\section{Suppressor bias with finite electrode length and beam potential}

A Faraday cup that collects singly charged positive ions and loses electrons registers the sum of the two current magnitudes, because each departing electron leaves one positive elementary charge behind. A negative electrode in front of the cup returns the electrons. Its bias must overcome their kinetic energy, the reduction of the barrier by the finite electrode length, and the positive potential of the beam.

\subsection*{Premises and conventions}

\begin{enumerate}
\item A conducting tube of inner radius $b$ extends along $z$. The part $|z|<L/2$ is held at $-V$, with $V>0$; the rest is grounded. The gaps between the parts have zero width.
\item The beam fills $r<a<b$ uniformly and carries a current $I$ of ions with constant axial speed $v$. No other charge contributes to the field, so the beam is unneutralised.
\item The downstream tube ends in a flat grounded plate, which stops the beam. The plate is taken in the limit of large distance from the electrode: the electrode field vanishes near the plate, and the beam field near the electrode is that of an infinite beam.
\item Electrons leave the plate with kinetic energy $E$. Fields are static, there is no magnetic field, and collisions are left out.
\end{enumerate}

The elementary charge is $e>0$, and potentials are measured from ground. The symbol $I_0$ denotes the modified Bessel function, and $I$ without an index the current. Since Poisson's equation is linear, the potential near the electrode is
\begin{equation}
\Phi(r,z)=\varphi(r)-V\,u(r,z),
\end{equation}
where $\varphi$ is the beam potential in a fully grounded tube, and $u$ is the charge-free solution equal to 1 on the electrode and 0 on the grounded wall.

\subsection*{Potential of the electrode}

The wall values of $u$ have the Fourier representation
\begin{equation}
u(b,z)=\frac{2}{\pi}\int_0^\infty\frac{\sin(kL/2)}{k}\cos(kz)\,dk ,
\end{equation}
which equals 1 for $|z|<L/2$ and 0 for $|z|>L/2$. The function $I_0(kr)$ is regular on the axis and satisfies
\begin{equation}
\frac1r\frac{d}{dr}\left(r\frac{d}{dr}I_0(kr)\right)=k^2I_0(kr).
\end{equation}
Hence $I_0(kr)\cos(kz)$ solves Laplace's equation. Dividing it by $I_0(kb)$ gives the wall value $\cos(kz)$, so that
\begin{equation}
u(r,z)=\frac{2}{\pi}\int_0^\infty\frac{\sin(kL/2)}{k}\,
\frac{I_0(kr)}{I_0(kb)}\cos(kz)\,dk .
\end{equation}
At the centre of the electrode, with $s=L/b$ and $t=kb$,
\begin{equation}
\eta(s)\equiv u(0,0)=\frac{2}{\pi}\int_0^\infty
\frac{\sin(st/2)}{t\,I_0(t)}\,dt .
\label{eq:eta}
\end{equation}

Two limits follow. For $s\to0$, the sine may be replaced by its argument, because $|\sin(st/2)|\le st/2$ and $1/I_0$ is integrable:
\begin{equation}
\eta(s)\to\kappa s,\qquad
\kappa=\frac1\pi\int_0^\infty\frac{dt}{I_0(t)}=0.663.
\end{equation}
For $s\to\infty$, Dirichlet's theorem applies, since $1/I_0(t)$ falls monotonically from 1 to 0. It gives $\eta\to1/I_0(0)=1$. A function with the same initial slope and the same final value is
\begin{equation}
\eta(s)\approx\tanh(\kappa s)=\tanh\left(\kappa\frac{L}{b}\right).
\label{eq:tanh}
\end{equation}
This is an interpolation, not an identity. Its values compare with the integral as follows.

\begin{center}
\begin{tabular}{ccc}
$L/b$ & $\eta$ from \eqref{eq:eta} & $\tanh(\kappa L/b)$\\ \hline
$1/2$ & 0.3192 & 0.3199\\
1 & 0.5765 & 0.5804\\
2 & 0.8595 & 0.8683\\
3 & 0.9568 & 0.9633
\end{tabular}
\end{center}

In each row the interpolation lies above the integral by less than one hundredth.

\subsection*{The centre is the saddle of the barrier}

An electron could cross the electrode at any radius, so the weakest point of the barrier must be located. Let $w=\partial u/\partial z$. This function also satisfies Laplace's equation. It vanishes at $z=0$, because $u$ is even in $z$, and it tends to zero as $z\to\infty$. On the wall at $z>0$, $u$ steps down from 1 to 0, so $w\le0$ there; the sharp step is the limit of smooth descending steps. The maximum principle then gives $w\le0$ throughout $z>0$. Two consequences follow.

First, $u(0,z)$ does not increase away from $z=0$, so $u(0,z)\le\eta$ along the axis. Second, $w=0$ at $z=0$ and $w\le0$ beyond it imply $\partial^2u/\partial z^2\le0$ on the midplane. Laplace's equation, integrated from the axis, gives
\begin{equation}
r\frac{\partial u}{\partial r}\bigg|_{z=0}
=-\int_0^r r'\,\frac{\partial^2u}{\partial z^2}\bigg|_{z=0}dr'\ge0 ,
\end{equation}
so $u(r,0)\ge\eta$. The electrode's contribution to the barrier is therefore largest at the centre when followed along the axis, and smallest there when followed across the midplane.

\subsection*{Potential of the beam}

The charge per length is $\lambda=I/v$. Gauss's law gives the radial field
\begin{equation}
\mathcal E_r=\frac{\lambda}{2\pi\varepsilon_0}
\begin{cases} r/a^2, & r<a,\\ 1/r, & a<r<b.\end{cases}
\end{equation}
With $\varphi(b)=0$, the potential on the axis is
\begin{equation}
\varphi_0=\int_0^b\mathcal E_r\,dr
=\frac{\lambda}{2\pi\varepsilon_0}\left(\frac12+\ln\frac ba\right)
=\frac{I}{4\pi\varepsilon_0v}\left(1+2\ln\frac ba\right).
\label{eq:beam}
\end{equation}
Since $\mathcal E_r\ge0$, the potential $\varphi(r)$ does not exceed $\varphi_0$ at any radius.

\subsection*{Condition for returning the electrons}

An electron starts at zero potential with kinetic energy $E$. Energy conservation requires its kinetic energy at the midplane to be
\begin{equation}
T(r)=E+e\Phi(r,0)=E-e\left[V u(r,0)-\varphi(r)\right]
\le E-e\left(V\eta-\varphi_0\right).
\end{equation}
If $V\eta-\varphi_0>E/e$, the right-hand side is negative. No electron of energy $E$ can then cross the midplane, whatever its direction of emission.

Conversely, let $V\eta-\varphi_0<E/e$, and let an electron leave the centre of the plate along the axis. By symmetry it stays on the axis. Near the electrode its kinetic energy is at least $E-e(V\eta-\varphi_0)>0$, because $u(0,z)\le\eta$. Near the plate the electrode field vanishes and the beam potential is not negative, so its kinetic energy is at least $E$. The electron passes. The threshold is thus
\begin{equation}
V\eta\left(\frac Lb\right)>\frac Ee+
\frac{I}{4\pi\varepsilon_0v}\left(1+2\ln\frac ba\right),
\qquad
V_{\min}=\frac{E/e+\varphi_0}{\eta(L/b)} .
\label{eq:result}
\end{equation}
With \eqref{eq:tanh}, the left-hand side of the inequality becomes $V\tanh(\kappa L/b)$.

The beam term depends on where $E$ is defined. An electron with kinetic energy $E'$ on the axis of the grounded tube, far from both electrode and plate, has total energy $E'-e\varphi_0$. Replacing $E$ by this value in \eqref{eq:result} gives $V\eta>E'/e$: the beam potential cancels, since it is the same at the starting point and at the barrier.

\subsection*{Illustration: an arsenic beam}

A beam of 10 mA As$^+$ with kinetic energy $K=40$ keV and ion mass $M=74.92$ amu passes a suppressor of radius $b=30$ mm. The model further assumes a beam radius $a=10$ mm, an electrode length $L=60$ mm and an electron energy $E=20$ eV at the plate.

The ion speed is $v=\sqrt{2K/M}=321$ km/s, and the line charge is $\lambda=31.2$ nC/m. Equation \eqref{eq:beam} gives
\begin{equation}
\varphi_0=895\ \text{V}.
\end{equation}
For $L/b=2.0$, the integral \eqref{eq:eta} gives $\eta=0.8595$, so that
\begin{equation}
V_{\min}=\frac{E/e+\varphi_0}{\eta}=1065\ \text{V}.
\end{equation}
The beam potential is 44.8 times $E/e$ and thus sets most of the required bias.

The electrode length $L$ is varied in the plot of $V_{\min}$ for beam currents of 10 mA and 5 mA and for a vanishing beam potential, with As$^+$ ions of $K=40$ keV, $b=30$ mm, $a=10$ mm and $E=20$ eV held fixed. A short electrode needs a much larger bias, while for a long one $V_{\min}$ levels off towards $E/e+\varphi_0$, marked for the larger current. The wide separation of the curves shows the contribution of the beam potential at every length.

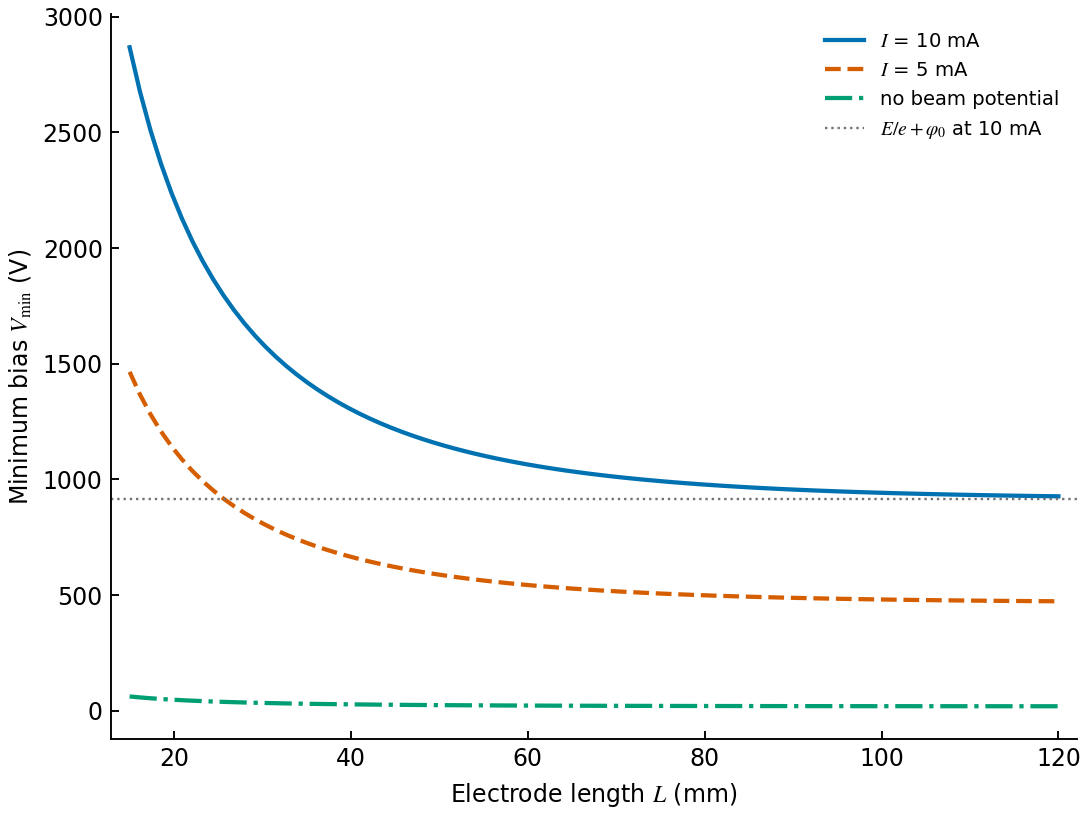

The interpolation \eqref{eq:tanh} would give 1054 V instead. At that bias the true barrier $V\eta-\varphi_0$ is 10.7 V, which is less than $E/e$, so an axial electron of the assumed energy escapes. The small error of the interpolation acts on the whole sum $E/e+\varphi_0$, while the electron energy is a small part of that sum.

The premise of constant ion speed can be checked against this solution. Potentials in the tube lie between $-V_{\min}$ and $\varphi_0$, and $\varphi_0<V_{\min}$. If $K$ is the kinetic energy at ground potential, the kinetic energy of an ion in the tube differs from $K$ by at most the fraction $eV_{\min}/K$, or 2.7 percent.